Backscatter ripple of a grating and the range of the density picture

Premises for all problems

Electron-beam exposure is taken to be linear and the substrate to be laterally uniform. The energy deposited per unit area in the resist is then the convolution of the written dose with a point-spread function, for which we adopt the double-Gaussian model

f(x, y) = [g_α(x, y) + η g_β(x, y)]/(1 + η),
g_s(x, y) = exp[−(x² + y²)/s²]/(π s²).   (1)

Here α is the forward range, taken to include the beam blur, β is the backscatter range, and η is the ratio of backscattered to forward deposited energy. Each range s is the radius at which its Gaussian has fallen to 1/e of the peak. Energy is expressed in dose units, so that writing the whole plane with dose D deposits E = D.

The grating consists of infinitely long bars parallel to the y axis, with pitch p, width w = ρp and duty 0 < ρ < 1. One bar is centred on x = 0. The pattern function P(x) is 1 on the bars and 0 in the gaps, and every bar receives the same dose D. Sums over n run from 1 to ∞ unless other limits are stated, and sums over m run over all integers.

Problem 1. The response to one spatial frequency

(a) Reduce the convolution to one dimension for a pattern that does not depend on y.
(b) Find the factor by which a Gaussian of range s multiplies the pattern cos(kx).

Solution

(a) The integral of exp(−y²/s²) over all y is √π s. Integrating g_s along the bars therefore gives the line-spread function

ℓ_s(x) = exp(−x²/s²)/(√π s).   (2)

Its integral over x is 1, so both g_s and f have unit weight. The deposited energy is

E(x) = D [F(x) + η B(x)]/(1 + η),   (3)

with the forward and backscatter profiles

F(x) = ∫ ℓ_α(u) P(x − u) du,  B(x) = ∫ ℓ_β(u) P(x − u) du,

both integrals taken over the whole axis.

(b) Write cos[k(x − u)] = cos(kx) cos(ku) + sin(kx) sin(ku). Since ℓ_s is even, the sine term integrates to zero, and the convolution equals T(k) cos(kx) with

T(k) = ∫ ℓ_s(u) cos(ku) du.

Differentiate under the integral, use u ℓ_s(u) = −(s²/2) dℓ_s/du, and integrate by parts:

dT/dk = (s²/2) ∫ (dℓ_s/du) sin(ku) du = −(k s²/2) T.

With T(0) = 1 the solution is

T(k) = exp(−k² s²/4).   (4)

A cosine keeps its period and its phase, and its amplitude is multiplied by a Gaussian in ks.

Problem 2. The backscatter energy of the grating

(a) Expand P(x) in a Fourier series and find B(x).
(b) Obtain a second expression for B(x) by adding the contributions of the individual bars.

Solution

(a) P is even and has period p, so it has a cosine series. Its mean is w/p = ρ, and the coefficient of cos(2πnx/p) is

a_n = (2/p) ∫ cos(2πnx/p) dx, from −w/2 to w/2,

which gives a_n = 2 sin(πnρ)/(πn).

The series converges in the mean square over a period. Convolution with ℓ_β is an integral over one period against the bounded kernel Σ_m ℓ_β(u − mp), so it may be carried out term by term. For k = 2πn/p, equation (4) supplies the factor exp(−π²n²β²/p²). Define

q = exp(−π²β²/p²),   (5)

so that 0 < q < 1 and the nth harmonic is multiplied by q^(n²). Then

B(x) = ρ {1 + 2 Σ_n [sin(πnρ)/(πnρ)] exp(−π²n²β²/p²) cos(2πnx/p)}.   (6)

By (3), the backscatter energy is Dη/(1 + η) times this expression. Its mean over a period is Dηρ/(1 + η), whatever the values of β and p. The range and the pitch act on the harmonic amplitudes through their ratio β/p.

(b) Bar number m covers the interval from mp − w/2 to mp + w/2. With erf z = (2/√π) ∫ exp(−t²) dt, from 0 to z, the function ½ erf(u/β) is an antiderivative of ℓ_β(u). Integrating over each bar and adding gives

B(x) = ½ Σ_m {erf[(x − mp + w/2)/β] − erf[(x − mp − w/2)/β]}.   (7)

Equations (6) and (7) represent the same convolution, one by harmonics and the other by bars.

Problem 3. The size of the ripple

Define the ripple as r(x) = B(x) − ρ.

(a) Find its first harmonic and bound the sum of all higher harmonics.
(b) Bound the largest value of |r(x)| from both sides, and state how it depends on β/p.

Solution

(a) From (6),

r(x) = (2/π) Σ_n [sin(πnρ)/n] q^(n²) cos(2πnx/p).   (8)

The first harmonic is A cos(2πx/p), with amplitude

A = (2/π) q sin(πρ).   (9)

The addition theorem gives |sin[(n + 1)φ]| ≤ |sin(nφ)| + |sin φ|, and hence, by induction, |sin(nφ)| ≤ n |sin φ|. With φ = πρ, the nth term of (8) is at most (2/π) sin(πρ) q^(n²) in magnitude.

For every integer n we have (n − 2)(n − 3) ≥ 0, which is the same as n² ≥ 4 + 5(n − 2). The sum of q^(n²) over n ≥ 2 is therefore bounded by the geometric series q⁴(1 + q⁵ + q¹⁰ + …) = q⁴/(1 − q⁵). It follows that

|r(x) − A cos(2πx/p)| ≤ A S,  S = q³/(1 − q⁵).   (10)

(b) Equation (10) gives |r(x)| ≤ A(1 + S) at every x, and r(0) ≥ A(1 − S) at the centre of a bar. Hence

A(1 − S) ≤ max |r| ≤ A(1 + S).   (11)

As β/p grows, S tends to zero and the two bounds close on A:

max |r| ≈ (2/π) sin(πρ) exp(−π²β²/p²),

with a difference of at most the fraction S of the right-hand side. The detail of the grating thus vanishes from the backscatter as a Gaussian in β/p. Halving the pitch replaces q by q⁴.

At fixed pitch, A is largest for ρ = 1/2. The amplitude relative to the mean, A/ρ = 2q sin(πρ)/(πρ), increases as the bars are made narrower and tends to 2q as ρ → 0.

Problem 4. Where the density picture holds

The density picture replaces B(x) by the covered fraction ρ. Say that it holds to tolerance ε, with 0 < ε < 1, if |r(x)|/ρ ≤ ε at every x.

(a) Find a pitch below which it holds for every duty, and a pitch above which it fails for some duty.
(b) Evaluate both for ε = 0.1, 0.01 and 0.001.
(c) Bound the change in B when the grating is cut off at a finite distance.

Solution

(a) In (6), neither |sin(πnρ)/(πnρ)| nor the magnitude of the cosine exceeds 1. Thus

|r(x)|/ρ ≤ 2 Σ_n q^(n²).

Both factors tend to 1 at x = 0 as ρ → 0, so the right-hand side is the least upper bound over all positions and duties. Keeping its first term gives a lower estimate, and using n² ≥ n gives an upper one:

2q < 2 Σ_n q^(n²) < 2q/(1 − q).

The tolerance is met for every duty if 2q/(1 − q) ≤ ε, that is, if 1/q ≥ 1 + 2/ε. By (5) this means

p ≤ p₁ = πβ/√[ln(1 + 2/ε)].   (12)

The tolerance is exceeded for sufficiently narrow bars if 2q ≥ ε, that is, if

p ≥ p₂ = πβ/√[ln(2/ε)].   (13)

The limiting pitch lies between p₁ and p₂.

(b) Equations (12) and (13) give:

ε = 0.1:  p₁/β = 1.800,  p₂/β = 1.815
ε = 0.01:  p₁/β = 1.364,  p₂/β = 1.365
ε = 0.001:  p₁/β = 1.139,  p₂/β = 1.140

The tolerance enters through the square root of a logarithm. Tightening it from the first of these values to the last reduces p₁ by a factor of 1.58.

(c) Consider two patterns, each with values between 0 and 1, that agree within a distance L of a given point. Their difference is zero for |u| < L and at most 1 in magnitude elsewhere. Their convolutions with ℓ_s therefore differ at that point by no more than the weight of the two tails:

|difference| ≤ 2 ∫ ℓ_s(u) du, from L to ∞, = erfc(L/s),   (14)

where erfc z = 1 − erf z. At a point inside a finite group of bars and at least L from both of its ends, (11) and (14) combine to give

|B(x) − ρ| ≤ A(1 + S) + erfc(L/β).   (15)

The first term is controlled by the pitch and the second by the distance from the ends of the group.

Problem 5. The width error left by a density correction

Assume a threshold resist, in which a printed edge lies where E(x) equals a fixed value E_c. Let δ be the outward displacement of a printed edge from the drawn edge, and let d = min(w, p − w). Assume |δ| ≪ α ≪ d.

(a) Find the dose that places the edges correctly according to the density picture.
(b) Find, to first order in δ, the width error that the ripple causes at this dose.
(c) Discuss its dependence on duty, and find the pitch at which it reaches a given budget τ.

Solution

(a) Within a distance d of the edge x = w/2, the grating agrees with a written half-plane x < w/2. Integrating (2) over that half-plane gives

F(w/2 + δ) = ½ erfc(δ/α).

By (14), the other edges change this by at most erfc[(d − |δ|)/α], which we drop under the premise α ≪ d. At the drawn edge F = ½. Setting B = ρ and E = E_c in (3) gives

D(ρ) = (1 + η) E_c/(½ + ηρ),

or, relative to the dose for equal bars and gaps,

D(ρ)/D(1/2) = (1 + η)/(1 + 2ηρ).   (16)

(b) At this dose the printed edge satisfies F + ηB = ½ + ηρ. Inserting F and B = ρ + r gives

erf(δ/α) = 2η r(w/2 + δ).   (17)

At x = w/2 = ρp/2 the cosine in (8) equals cos(πnρ). The ripple at the drawn edge is therefore

r_e = (1/π) Σ_n [sin(2πnρ)/n] q^(n²),   (18)

and differentiating (8) gives its slope there,

r′_e = −(4/p) Σ_n sin²(πnρ) q^(n²).

To first order in δ, equation (17) reads

2δ/(√π α) = 2η (r_e + r′_e δ).

The two edges of a bar move symmetrically, so the width error is Δw = 2δ:

Δw = 2√π α η r_e/(1 + κ),
κ = 4√π (αη/p) Σ_n sin²(πnρ) q^(n²).   (19)

The argument of Problem 3, applied with φ = 2πρ, shows that r_e differs from its first term, (q/π) sin(2πρ), by at most the fraction S of that term. For S ≪ 1 and κ ≪ 1, therefore,

Δw ≈ (2/√π) α η q sin(2πρ).   (20)

(c) By (20), bars with ρ < 1/2 print too wide and bars with ρ > 1/2 print too narrow, with the extremes at ρ = 1/4 and ρ = 3/4. Replacing ρ by 1 − ρ reverses the sign of r_e and leaves κ unchanged, so it reverses the sign of (19).

At ρ = 1/2 every term of (18) is zero, and δ = 0 solves (17) at any β/p. Equal bars and gaps have the largest amplitude A, but their edges lie on the nodes of the ripple. A correct printed width at this duty therefore does not imply that the backscatter is uniform.

For a budget τ < 2αη/√π, the extreme value of (20) reaches τ at the pitch

p_w = πβ/√{ln[2αη/(√π τ)]},   (21)

and it is smaller than τ at finer pitches.

Problem 6. An additional component of intermediate range

Add to the model a third Gaussian of weight ν and range γ, with α ≪ γ ≪ d:

f = (g_α + η g_β + ν g_γ)/(1 + η + ν).

Find the first-order width error (a) when the dose correction treats the new component by the density picture, and (b) when it uses the value of that component at the drawn edge.

Solution

(a) By linearity, the new profile M(x) is given by (6) or (7) with γ in place of β. Its harmonics are damped by powers of its own factor q_γ = exp(−π²γ²/p²), so the conditions of Problem 4 apply to each component separately.

Since γ ≪ d, the half-plane argument of Problem 5 gives

M(w/2 + δ) = ½ erfc(δ/γ),

up to a term of at most erfc[(d − |δ|)/γ], which we drop. At the drawn edge M is thus ½, whereas the density picture assigns it the value ρ. That picture sets the dose to (1 + η + ν)E_c/[½ + (η + ν)ρ], and the printed edge then satisfies

F + ηB + νM = ½ + (η + ν)ρ.   (22)

Inserting the three profiles gives

erf(δ/α) + ν erf(δ/γ) = 2η r(w/2 + δ) + ν(1 − 2ρ).

Expanding to first order in δ as before,

Δw = √π α [2η r_e + ν(1 − 2ρ)]/(1 + κ + να/γ).   (23)

The term ν(1 − 2ρ) carries no Gaussian damping factor.

(b) With M = ½ in the correction, the dose is (1 + η + ν)E_c/[½(1 + ν) + ηρ]. The right-hand side of (22) becomes ½(1 + ν) + ηρ, the term ν(1 − 2ρ) cancels, and

Δw = 2√π α η r_e/(1 + κ + να/γ).   (24)

The remaining error is proportional to the long-range ripple at the edge.

Problem 7. Test bars on an EUV mask blank

Long test bars of pitch p = 15 µm and duties 1/4, 1/2 and 3/4 are written at 50 kV on an EUV mask blank. Represent the resist-coated blank at this voltage by model (1), with the assumed parameters α = 30 nm, β = 10 µm and η = 0.5. All results below are those of this model.

(a) Find the backscatter ripple, and decide whether the density picture holds to ε = 0.01.
(b) Decide whether the answer changes in the central period of a group of five bars.
(c) Find the corrected doses and the remaining width errors, and compare the errors with a budget τ = 0.1 nm.
(d) Find how the ripple changes if the assumed backscatter range is 9 µm instead.
(e) Return to β = 10 µm and add a component with the assumed values ν = 0.1 and γ = 1 µm. Find the width error at ρ = 1/4 for both corrections of Problem 6.

Solution

(a) The ratio β/p is 0.667, so π²β²/p² = 4.39 and q = 0.0124. By (10), all higher harmonics together amount to at most the fraction S = 1.9 × 10⁻⁶ of the first. Equations (6) and (9) give the values at the centre of a bar, the values at the centre of a gap, and the amplitudes:

ρ = 1/4:  B(0) = 0.2556,  B(p/2) = 0.2444,  A = 0.00560,  A/ρ = 2.24 %
ρ = 1/2:  B(0) = 0.5079,  B(p/2) = 0.4921,  A = 0.00792,  A/ρ = 1.58 %
ρ = 3/4:  B(0) = 0.7556,  B(p/2) = 0.7444,  A = 0.00560,  A/ρ = 0.747 %

By (11), the density picture meets the tolerance at ρ = 3/4 and misses it at ρ = 1/4 and ρ = 1/2. Equations (12) and (13) place the limiting pitch between p₁ = 13.64 µm and p₂ = 13.65 µm, below the pitch of the bars.

The relative ripple amplitude A/ρ is plotted against the pitch for the three duties at fixed β = 10 µm, together with the bound 2q/(1 − q), which holds for every duty and reaches the tolerance of 1 % at p₁. All the curves fall steeply as the pitch is reduced, and narrower bars need a finer pitch to meet the tolerance. At the 15 µm pitch of the test bars, only the curve for ρ = 3/4 lies below it.

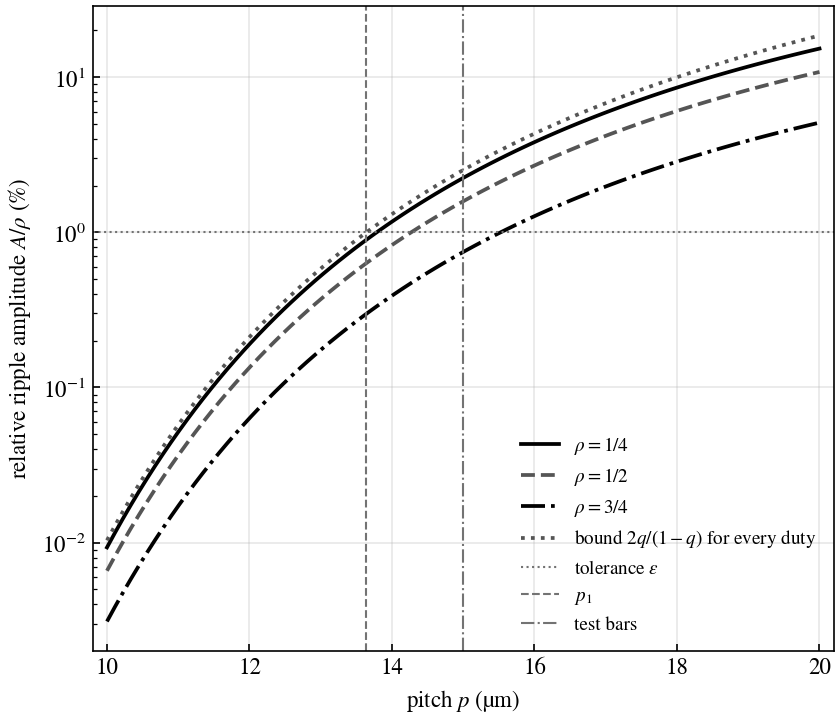

(b) Five bars agree with the infinite grating throughout |x| ≤ 5p/2. Every point of the central period, |x| ≤ p/2, is at least L = 2p from the ends of this interval. By (14), B changes there by at most erfc(2p/β) = 2.2 × 10⁻⁵, which is 0.39 % of the smallest amplitude in (a). The upper bound (15) stays within the tolerance at ρ = 3/4, and the lower bound A(1 − S) − erfc(2p/β) stays outside it at the other two duties. The three verdicts are unchanged.

(c) Equation (16) gives D(1/4)/D(1/2) = 1.20 and D(3/4)/D(1/2) = 0.857. At both of these duties d = 3.75 µm, so d/α = 125. For the infinite grating at ρ = 1/4, equations (18) and (19) give r_e = 0.00396 and κ = 4.4 × 10⁻⁵. The width errors are:

ρ = 1/4:  Δw = 0.211 nm
ρ = 1/2:  Δw = 0
ρ = 3/4:  Δw = −0.211 nm

The displacement satisfies |δ|/α = 0.0035 at the outer two duties, in agreement with the premise of the expansion. At ρ = 1/4 the one-harmonic formula (20) gives 0.211 nm, and a numerical solution of (17) with B taken from the sum over bars (7) gives 0.211 nm.

The errors at ρ = 1/4 and ρ = 3/4 exceed the budget in magnitude. By (21), the one-harmonic error (20) at these two duties falls in magnitude to the budget when the pitch is reduced to p_w = 13.9 µm.

(d) From (5), the logarithmic derivative of q with respect to β is

d(ln q)/d(ln β) = −2π²β²/p²,

which is −8.77 at the original range. With β = 9 µm the damping factor becomes q = 0.0286. A range shorter by 10 % thus multiplies the amplitude (9) and the width error (20) by 2.30.

(e) The added component has q_γ = 0.957, so its first harmonic is passed almost undamped. The term dropped from M at the drawn edge is at most erfc(d/γ) = 1.1 × 10⁻⁷.

If the correction treats this component by the density picture, (23) gives Δw = 2.86 nm at ρ = 1/4. A numerical solution of (22), with B and M taken from (7), gives 2.86 nm. This is 13.6 times the error found in (c).

If the correction uses the edge value M = ½, equation (24) gives Δw = 0.210 nm. This remainder comes from the backscatter ripple, damped by exp(−π²β²/p²) = 0.0124, and at the pitch of 15 µm it still exceeds the budget of 0.1 nm.